Dear colleague,

The ground-state pressure of a two-dimensional gas of paired fermions differs from its energy per area. The slip below hides this difference, and your dimer gas exposes it.

**Premises.** Take two equally populated spin states, atomic mass $m$, total density $n$ and zero temperature. Energies are counted from free atoms at rest. The scattering length $a$ (your $a_{2D}$) is defined by the zero-energy pair wave function $\propto\ln(r/a)$. The bound state $K_0(\kappa r)$, with $\kappa^2=mE_B/\hbar^2$, tends to $-\ln(\kappa r e^{\gamma}/2)$ at small $r$, where $\gamma$ is Euler's constant. Matching gives $\kappa=2e^{-\gamma}/a$, so

$$E_B=\frac{4\hbar^2e^{-2\gamma}}{ma^2}.$$

In the dimer limit there are $n_d=n/2$ bosons per area, of mass $2m$ and scattering length $a_{dd}$. Schick's leading-logarithm energy for a dilute Bose gas then gives

$$\frac EA=-n_dE_B+\varepsilon,\qquad \varepsilon=\frac{\pi\hbar^2n_d^2}{mL},\qquad L=\ln\frac{1}{n_da_{dd}^2}.$$

This energy is the model, and the dimer pressures below belong to it. I use lithium-6 atoms of mass 6.015 amu, $n_d=$ 10⁸ cm⁻², an assumed $a=$ 50 nm and an assumed ratio $a_{dd}/a=$ 0.56. Then $n_da_{dd}^2=$ 7.84 × 10⁻⁴ and $L=$ 7.15.

## Wrong attempt

> **Wrong from here to the end of this quotation.** The delta coupling $g$ in two dimensions is $\hbar^2/m$ times a pure number. Hence the interaction brings in no length, and at fixed particle number $E\propto\hbar^2/(mA)$. Therefore $P=-\partial E/\partial A=E/A$, which gives $P=-n_dE_B+\varepsilon=$ −5.61 × 10⁻¹⁶ J/m².

## The symptom

The result is negative. Now differentiate the same energy directly, at fixed dimer number $N_d$ and fixed $a$. The bond energy $-N_dE_B$ does not depend on $A$, so it exerts no pressure. With $L=\ln[A/(N_da_{dd}^2)]$, the remaining term gives

$$P=-\frac{\partial E}{\partial A}=\varepsilon\left(1+\frac1L\right),$$

which is 5.58 × 10⁻¹⁹ J/m², a positive pressure. One energy function cannot have both pressures.

## The faulty line

It is "Hence the interaction brings in no length". With a cutoff $\Lambda$ on the relative wave number, the bound state requires

$$-\frac1g=\int_{k<\Lambda}\frac{d^2k}{(2\pi)^2}\,\frac{1}{\hbar^2k^2/m+E_B}
=\frac{m}{4\pi\hbar^2}\ln\left(1+\frac{\hbar^2\Lambda^2}{mE_B}\right).$$

At fixed negative $g$, $E_B$ diverges as $\Lambda\to\infty$. Keeping $E_B$ finite makes $g$ depend on $\Lambda$, and the length $a$ survives the limit. This is the scale anomaly: the classical coupling has no scale, but the quantum problem has one.

## The mended derivation

At fixed particle number, dimensional analysis now allows

$$E=\frac{\hbar^2}{mA}\,f(y),\qquad y=\frac{a^2}{A}.$$

The two derivatives are

$$-\frac{\partial E}{\partial A}=\frac EA+\frac{\hbar^2}{mA^2}\,yf'(y),\qquad
\frac{\partial E}{\partial\ln a}=\frac{2\hbar^2}{mA}\,yf'(y).$$

Eliminating $yf'$ and defining the contact per area $C$ by $\partial(E/A)/\partial\ln a=\hbar^2C/(2\pi m)$, we get

$$\boxed{P=\frac EA+\frac{\hbar^2C}{4\pi m}}$$

For the dimers, $E_B\propto a^{-2}$ and $a_{dd}\propto a$ give

$$\frac{\hbar^2C}{4\pi m}=n_dE_B+\frac{\varepsilon}{L}.$$

Adding this to $E/A$ cancels the bond energy and restores $P=\varepsilon(1+1/L)$.

## The size of the error

The slip makes the pressure too low by $n_dE_B+\varepsilon/L=$ 5.62 × 10⁻¹⁶ J/m², which is 1010 times the pressure itself.

Counting energy from dimers at rest removes the negative sign but not the slip. It then yields $P=\varepsilon$, too low by the fraction $1/(L+1)$, here 12.3 percent.

## What mean field captures

Let $E_F=\pi\hbar^2n/m$ and $k_F=\sqrt{2\pi n}$. BCS mean field at zero temperature gives $\mu=E_F-E_B/2$ and $\Delta=\sqrt{2E_FE_B}$. Integrating $\mu$ over density gives $E/A=n(E_F-E_B)/2$, hence

$$P_{MF}=n\mu-\frac EA=\frac{nE_F}{2}.$$

This is the ideal-gas pressure, although $P_{MF}-E/A=nE_B/2$ is not zero. Mean field therefore contains the bond part of the contact term but no logarithm in the pressure. For your dimers, $P/P_{MF}=$ 0.0797.

Relative to mean field, the dimer pressure rises slowly with density, and it pulls away from the value $\varepsilon$ that the slip gives when energy is counted from dimers at rest. The curves show $P/P_{MF}$ and $\varepsilon/P_{MF}$ against $n_d$, with $a=$ 50 nm and $a_{dd}/a=$ 0.56 held fixed. The gap between them is the part $\varepsilon/L$ of the contact term, divided by $P_{MF}$.

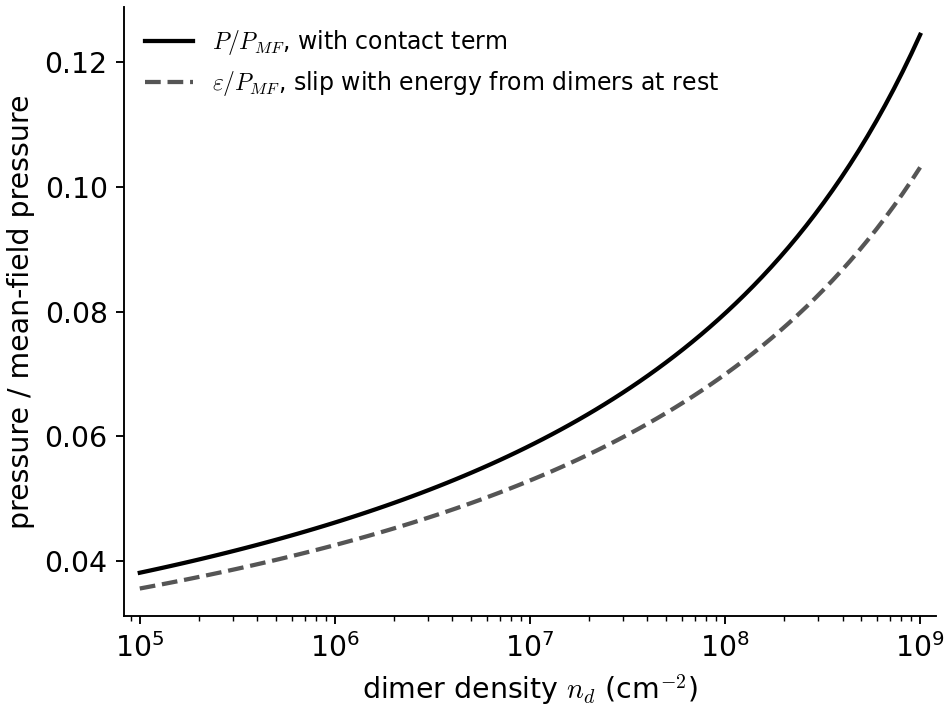

At weak attraction, with $\eta=\ln(k_Fa)\gg1$, the energy to first order in $1/\eta$ is

$$\frac EN=\frac{E_F}{2}\left(1-\frac1\eta\right).$$

Differentiating this expansion with respect to $\ln a$ gives the leading difference $P-E/A=nE_F/(4\eta^2)$. The bond term $nE_B/2$ is proportional to $nE_Fe^{-2\eta}$ and vanishes faster. The logarithm thus changes the pressure on both sides, beyond what mean field gives.